An electron in the upper of two bands, spin up along $z$, is pushed along $x$ by a slow, smooth pulse that carries its wavevector from $-K$ to $K$. It also moves sideways, along $y$. Suppose a one-band calculation of this shift disagrees with the full two-band result, although its Hamiltonian gives the right spin splitting of energy levels in wide, shallow wells. The leading spin-orbit term is then sound, which leaves two suspects: an approximation in $k$ is too crude, or the operator used for position is incomplete. How could a further calculation decide?

The figure follows each fault separately, in a model with half-gap $\Delta=0.5$ eV and interband velocity $v=4$ eV Å (with $\hbar=1$), which represents no particular material. The green calculation treats the $k$-dependence of the spin-orbit term fully but keeps the ordinary position $\mathbf r$. The blue one uses the transformed position $\mathbf R$, which includes the displacement carried by the lower-band admixture, but fixes all coefficients at their $k=0$ values.

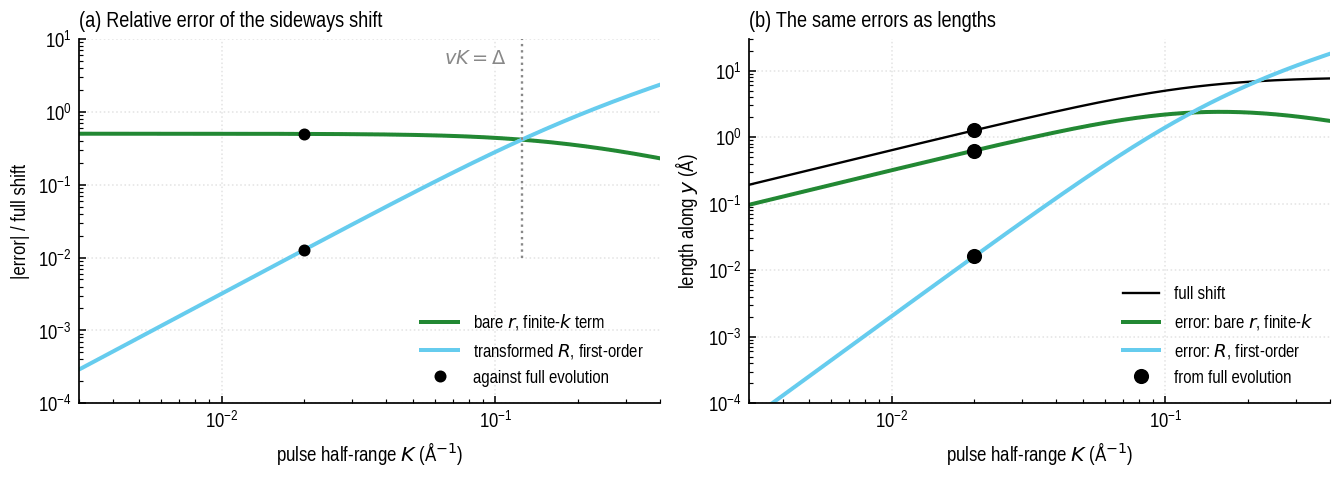

Start in panel (b), left of $K=0.05$ Å$^{-1}$. Both errors shrink as the pulse is weakened, so a vanishing error does not by itself show that a method becomes right. The black line, the shift itself, is shrinking too. The green line runs parallel to it; the blue line is steeper.

Dividing by the full shift gives panel (a), where the two faults separate. Follow blue from $K=0.01$ to $0.1$ Å$^{-1}$: it climbs about two decades while $K$ climbs one, so the relative error grows as $K^2$. This is the mark of a truncated expansion whose first neglected correction is quadratic, here $\tfrac12(vK/\Delta)^2$. At $K=0.02$ Å$^{-1}$ that estimate is $\tfrac12(0.16)^2\approx0.013$; compare it with the lower black dot, which comes from evolving the full two-band state.

Green levels off instead. The height of its plateau is the fraction of the sideways motion that bare $\mathbf r$ leaves out, in the spin basis used here, however gentle the pulse. The missing part is proportional to $K$, just as the shift is.

**The plan.** The dots already supply a full calculation at $0.02$ Å$^{-1}$. Add one at $0.04$ Å$^{-1}$, again with a slow pulse, repeat the suspect one-band calculation there, and compare relative errors. Growth by nearly four points to the truncated expansion. Almost no change means that a part proportional to $K$ is wrong or missing; since the level splittings have already cleared the spin-orbit term, suspicion falls on the position operator.

Why not choose a second $K$ near the dotted line? There the two errors have nearly the same size, and neither curve keeps its small-$K$ slope. Going far to the left has a different cost: at $0.01$ Å$^{-1}$ the blue error in panel (b) is only about $0.002$ Å, and the full calculation would have to be more accurate than that.